Dear colleague,

You ask how $T_c$ of disordered 2H-NbSe₂ responds to scattering. I answer for a model two-band layered superconductor; the numbers are the model's.

**Premises.** Coupling is weak, each band has an isotropic gap $\Delta_i$, and nonmagnetic Born scattering leaves the pairing and the constant densities of states unchanged. The density-of-states fractions $n_i$ define averages, $\langle\Delta\rangle=n_1\Delta_1+n_2\Delta_2$. The rates $\gamma_{ij}=1/\tau_{ij}$ from band $i$ to band $j$ obey $n_1\gamma_{12}=n_2\gamma_{21}$. Put $\gamma=\gamma_{12}+\gamma_{21}$ and $\Gamma=\hbar\gamma/2$.

Take symmetric dimensionless couplings $V_{ij}$, positive for attraction, and positive Matsubara energies $\omega=(2m+1)\pi k_BT_c$, cut off at $E_c\gg k_BT_c$. At $T_c$ the gaps and pair amplitudes $f_i$ satisfy

$$\Delta_i=2\pi k_BT_c\sum_{\omega,j}V_{ij}n_jf_j,\qquad \omega f_i+\frac{\hbar}{2}\sum_j\gamma_{ij}(f_i-f_j)=\Delta_i .$$

The second equation gives $f_i=\langle\Delta\rangle/\omega+(\Delta_i-\langle\Delta\rangle)/(\omega+\Gamma)$. Summing over $\omega$,

$$\Delta_i=\sum_jV_{ij}n_j\left[S_0\langle\Delta\rangle+S_\Gamma(\Delta_j-\langle\Delta\rangle)\right],\tag{1}$$

$$S_\Gamma=\ln\frac{E_c+\Gamma}{2\pi k_BT_c}-\psi\!\left(\frac12+\frac{\Gamma}{2\pi k_BT_c}\right),$$

with $\psi$ the digamma function. The clean transition temperature $T_{c0}$ and clean gap ratio $r=\Delta_2/\Delta_1$ therefore obey

$$\lambda\equiv1/S_0(T_{c0})=n_1V_{11}+n_2V_{12}r=n_2V_{22}+n_1V_{12}/r .$$

**Weak scattering.** To first order, $S_0-S_\Gamma=\pi\Gamma/(4k_BT_c)-\Gamma/E_c$; I drop the last term because $E_c\gg k_BT_c$. Multiply (1) by $n_i$ times the clean gap and sum over $i$. The symmetry of $V$ eliminates the change of the gaps, leaving $\langle\Delta^2\rangle\,\delta S_0=(S_0-S_\Gamma)(\langle\Delta^2\rangle-\langle\Delta\rangle^2)$. With $\delta T_c=T_c-T_{c0}$ and $\delta S_0=-\delta T_c/T_{c0}$,

$$k_B\,\delta T_c=-\frac{\pi\hbar}{8}\gamma A,\qquad A=\frac{n_1n_2(1-r)^2}{n_1+n_2r^2}.\tag{2}$$

**Strong scattering.** For $\Gamma\gg E_c$, $S_\Gamma\to0$, and averaging (1) gives $\bar VS_0=1$, where

$$\bar V=\sum_{ij}n_iV_{ij}n_j=\lambda-n_1n_2V_{12}\frac{(1-r)^2}{r}.$$

If $\bar V>0$, $T_c$ saturates at $T_\infty=T_{c0}\exp(1/\lambda-1/\bar V)$; otherwise this limit has no transition.

**Predictions.** As a reference I assume $T_{c0}$ = 7 K, $E_c$ = 20 meV, $n_1$ = 0.5, $r$ = 0.5, $V_{12}$ = 0.1 and $\gamma$ = 1.0 × 10¹¹ s⁻¹, so that $A$ = 0.100. In each change, $V_{11}$ and $V_{22}$ follow from the clean relations at fixed $T_{c0}$.

1. **Add intraband scattering.** The terms $j=i$ contain $f_i-f_i=0$, so nothing moves.
2. **Double $\gamma$.** The first-order loss doubles. $T_\infty$ contains no rate and stays.
3. **Lower $r$ to 0.25.** Scattering now averages more unequal gaps: $A$ rises to 0.265, the loss grows, and $T_\infty$ falls.
4. **Reverse the signs of $V_{12}$ and hence $r$.** Scattering now mixes amplitudes of opposite sign. The first-order loss grows ninefold, and $T_\infty$ falls.
5. **Double $V_{12}$ at fixed $r$.** $A$ and the initial slope stay, but $\bar V$ and $T_\infty$ fall.

**Calculation.** I compare (2) with the highest temperature at which (1) has a nonzero solution.

| Case | $\delta T_c$ from (2), K | $\delta T_c$ from (1), K | $T_\infty$, K |
|---|---|---|---|
| Reference, and change 1 | −0.0300 | −0.0281 | 5.89 |
| Change 2 | −0.0600 | −0.0549 | 5.89 |
| Change 3 | −0.0794 | −0.0754 | 2.76 |
| Change 4 | −0.270 | −0.260 | 0.575 |
| Change 5 | −0.0300 | −0.0284 | 4.88 |

The two shifts differ through higher orders in $\Gamma$ and through the dropped term, which is 3.8% of the retained one.

Each curve of $T_c$ against $\gamma$, found from (1) with $T_{c0}$ = 7 K, $E_c$ = 20 meV and $n_1$ = 0.5 held fixed, levels off at its own $T_\infty$ once $\Gamma\gg E_c$. The reference and change 5 (doubled $V_{12}$) start down together but end at 5.89 K and 4.88 K. Change 3 (lower $r$) falls sooner and further, and change 4 (opposite signs) falls first and furthest, to 0.575 K.

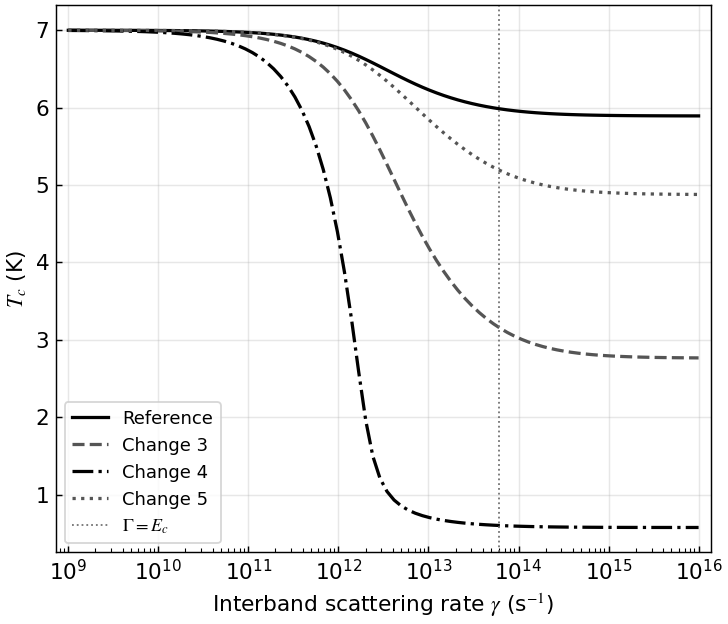

By (2), your initial loss of $T_c$ measures the product $\gamma A$. To first order, opposite-sign gaps (change 4) give the same loss as the reference gaps with nine times the interband rate, so you need $\gamma$ independently to infer the relative sign from that loss.